\section{Lateral self-alignment stiffness of a spherical solder joint}

A molten joint whose two pads are displaced sideways has a larger free surface than the aligned joint. Surface tension therefore drives the pads back into register. The stiffness of this restoring action is derived here for a joint that carries no axial load.

\subsection{Premises and conventions}

The liquid has uniform surface tension $\gamma$ and fixed volume. Gravity is left out. It wets two equal circular pads of radius $a$ completely, and its edge stays pinned to their rims. The pads are rigid, parallel and a distance $h$ apart, in the planes $z=\pm h/2$. The upper pad is displaced by $+\delta/2$ and the lower one by $-\delta/2$ along the $x$-axis, with $|\delta|\ll a$ and $|\delta|\ll h$. Since the wetted areas are fixed, the variable part of the energy is $E=\gamma A$, where $A$ is the area of the free surface. The stiffness $k$ is defined by
\begin{equation}
E(\delta)=E(0)+\tfrac12 k\delta^2+O(\delta^4),\qquad F_x=-\frac{dE}{d\delta}=-k\delta+O(\delta^3).
\end{equation}
Odd powers are absent because reflection in the plane $x=0$ exchanges $\delta$ and $-\delta$.

\subsection{The unloaded joint}

For $\delta=0$ take the spherical zone
\begin{equation}
\rho(z)=\sqrt{R^2-z^2},\qquad R=\sqrt{a^2+\frac{h^2}{4}} .
\end{equation}
It meets both rims. Its excess pressure is $2\gamma/R$ by Laplace's law, and this is uniform, so the surface is in equilibrium. Cut the joint at $z=0$. Surface tension pulls the halves together with force $2\pi R\gamma$, and the pressure pushes them apart with force $\pi R^2(2\gamma/R)=2\pi R\gamma$. The axial force is therefore zero, and $h$ is the unloaded height. The corresponding volume is
\begin{equation}
V=\int_{-h/2}^{h/2}\pi(R^2-z^2)\,dz=\pi h\left(a^2+\frac{h^2}{6}\right).
\end{equation}

This equilibrium is also stable. For a small normal displacement $v$ that vanishes at the rims and satisfies the first-order volume condition $\int v\,dA=0$, the standard second variation for a sphere is
\begin{equation}
Q[v]=\frac{\gamma}{2}\int\left(|\nabla v|^2-\frac{2v^2}{R^2}\right)dA .
\end{equation}
Extend $v$ by zero over the two missing caps and expand it in spherical harmonics of degree $l$. The volume condition removes $l=0$. Each remaining degree enters with the factor $l(l+1)-2\ge0$. Thus $Q$ can vanish only if $v$ is purely of degree $l=1$, that is, a linear function of the unit normal. Such a function cannot vanish on a whole cap unless it is zero everywhere. Hence $Q[v]>0$ for every nonzero admissible $v$.

\subsection{Reduction to shifted circles}

Because $Q$ is positive, the linearised equilibrium problem has a unique solution, and a nearby equilibrium surface exists for small $\delta$. At first order its rim data are proportional to $\cos\varphi$, where $\varphi$ is the azimuth measured from the $x$-axis. The unperturbed surface is rotationally symmetric, so the $\cos\varphi$ component of the solution satisfies the same equations and the same rim data. By uniqueness it is the whole solution. The first-order radial displacement is thus $s(z)\cos\varphi$.

This displacement is produced by shifting each horizontal circle sideways by $s(z)$:
\begin{equation}
\mathbf X(\varphi,z)=\bigl(\rho\cos\varphi+s,\;\rho\sin\varphi,\;z\bigr),\qquad s(\pm h/2)=\pm\frac{\delta}{2}.
\end{equation}
The shifted surface meets the displaced rims exactly. It also has exactly the original volume, because every horizontal section keeps its area.

The true equilibrium surface differs from this one by a normal correction $v=O(\delta^2)$ that vanishes at the rims. The two volumes are equal, so $\int v\,dA=O(\delta^3)$. The first variation of the area of a sphere is $(2/R)\int v\,dA$, which is then also $O(\delta^3)$. The correction does not affect the energy at order $\delta^2$, and the shifted circles suffice for finding $k$.

\subsection{Quadratic energy}

Let a prime denote $d/dz$. The tangent vectors are
\begin{equation}
\mathbf X_\varphi=(-\rho\sin\varphi,\rho\cos\varphi,0),\qquad
\mathbf X_z=(\rho'\cos\varphi+s',\rho'\sin\varphi,1).
\end{equation}
The length of their cross product gives the area element:
\begin{equation}
A=\int_{-h/2}^{h/2}dz\int_0^{2\pi}d\varphi\;\rho\sqrt{1+(\rho'+s'\cos\varphi)^2}.
\end{equation}
Expand in $s'$, using $d^2\sqrt{1+q^2}/dq^2=(1+q^2)^{-3/2}$. The linear term vanishes on integration over $\varphi$, and $\int_0^{2\pi}\cos^2\varphi\,d\varphi=\pi$. To second order,
\begin{equation}
E-E(0)=\frac12\int_{-h/2}^{h/2}K(z)\,s'^2\,dz,\qquad
K(z)=\frac{\pi\gamma\rho}{(1+\rho'^2)^{3/2}} .
\end{equation}
For the sphere $\rho'=-z/\rho$, so that $1+\rho'^2=R^2/\rho^2$ and
\begin{equation}
K(z)=\frac{\pi\gamma\,(R^2-z^2)^2}{R^3}.
\end{equation}

\subsection{Minimisation and result}

The rim conditions fix $\int s'\,dz=\delta$. The Cauchy--Schwarz inequality gives
\begin{equation}
\delta^2=\left(\int\sqrt K\,s'\,\frac{dz}{\sqrt K}\right)^2\le
\int K s'^2\,dz\int\frac{dz}{K},
\end{equation}
with equality when $s'$ is proportional to $1/K$. Every profile $s$ that obeys the rim conditions preserves the volume, so this minimum is attainable. The stable equilibrium takes it. Comparison with the definition of $k$ yields
\begin{equation}
\frac1k=\int_{-h/2}^{h/2}\frac{dz}{K(z)},\qquad s'(z)=\frac{k\delta}{K(z)} .
\end{equation}
The horizontal slices act as springs in series. Put $z=R\mu$ and
\begin{equation}
x=\frac{h}{2R}=\frac{h}{\sqrt{h^2+4a^2}} .
\end{equation}
Then
\begin{equation}
\frac1k=\frac1{\pi\gamma}\int_{-x}^{x}\frac{d\mu}{(1-\mu^2)^2}.
\end{equation}
An antiderivative follows from
\begin{equation}
\frac{d}{d\mu}\left[\operatorname{artanh}\mu+\frac{\mu}{1-\mu^2}\right]
=\frac1{1-\mu^2}+\frac{1+\mu^2}{(1-\mu^2)^2}=\frac{2}{(1-\mu^2)^2}.
\end{equation}
The bracket is odd in $\mu$, so half its difference between $x$ and $-x$ is its value at $x$. Therefore
\begin{equation}
\boxed{\,k=\frac{\pi\gamma}{\operatorname{artanh}x+\dfrac{x}{1-x^2}}\,},\qquad x=\frac{h}{\sqrt{h^2+4a^2}} .
\end{equation}
No restriction on $h/a$ was used. The expansion was made in the shift alone.

\subsection{Short joints}

Let $t=h/(2a)$. Then $x=t/\sqrt{1+t^2}$, and the denominator becomes
\begin{equation}
D(t)=\operatorname{arsinh}t+t\sqrt{1+t^2},\qquad \frac{dD}{dt}=2\sqrt{1+t^2}.
\end{equation}
Since $D(0)=0$ and $dD/dt>2$ for $t>0$, it follows that $D>2t=h/a$. The expansion $D=2t+t^3/3+O(t^5)$ gives
\begin{equation}
k=\frac{\pi\gamma a}{h}\left[1-\frac{h^2}{24a^2}+O\!\left(\frac{h^4}{a^4}\right)\right].
\end{equation}
The limit for $h\ll a$ is $k\to\pi\gamma a/h$, and at every finite height the stiffness lies below this value. At fixed $a$ it falls as $h$ grows, because $D$ increases with $t$.

The full stiffness is compared with its short-joint limit and with the expansion through order $h^2/a^2$, all divided by $\pi\gamma a/h$ and plotted against $h/a$. In this scaling the curves hold for any $a$ and $\gamma$. As the joint becomes taller, the limit increasingly overestimates the stiffness, while the corrected expression follows the full result at first and then falls below it.

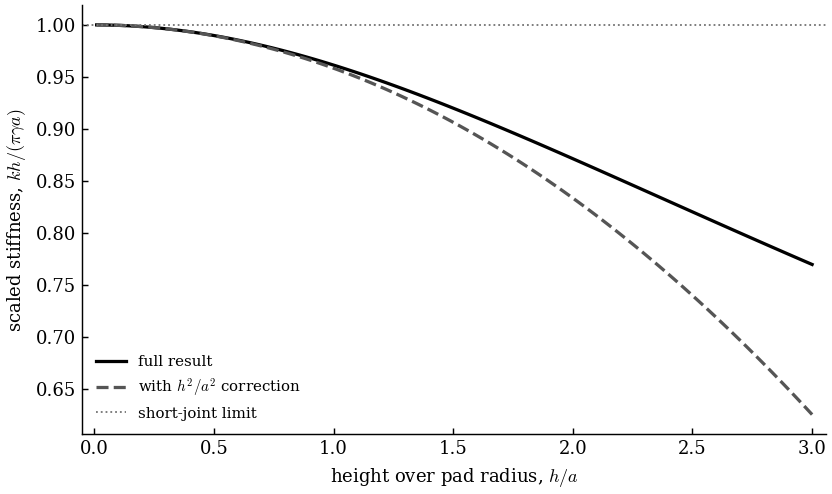

\subsection{Illustration: aligning a laser to a waveguide}

Consider a model laser chip carried by 4 equal molten Au--Sn joints. The pads are laid out so that the laser faces the waveguide without lateral offset when all joints are aligned. Each pad has radius $a=$ 20 $\mu$m, and the unloaded height is $h=$ 30 $\mu$m. The surface tension of the model liquid is assumed to be $\gamma=$ 0.6 N/m. The chip's weight is left out, and the chip translates without tilt or rotation.

The required solder volume per joint is 5.18 × 10⁴ $\mu$m$^3$. The geometry gives $x=$ 0.600, and the denominator in the boxed result is 1.63. Hence
\begin{equation}
k=\frac{\pi\gamma}{D}=\text{1.16}\ \text{N/m}
\end{equation}
for one joint. The short-joint expression gives 1.26 N/m, which is too large by 8.7\%.

All joints undergo the same shift, so their energies and stiffnesses add. The total stiffness is 4.62 N/m. A steady lateral force of 10⁻⁶ N on the chip is balanced at the offset
\begin{equation}
\delta=\frac{F}{k_{\mathrm{total}}}=\text{216}\ \text{nm}.
\end{equation}
This is 0.0108 of the pad radius and a still smaller fraction of the height, consistent with the small-shift premise. When the force is removed while the joints are still liquid, the equilibrium offset between laser and waveguide returns to zero.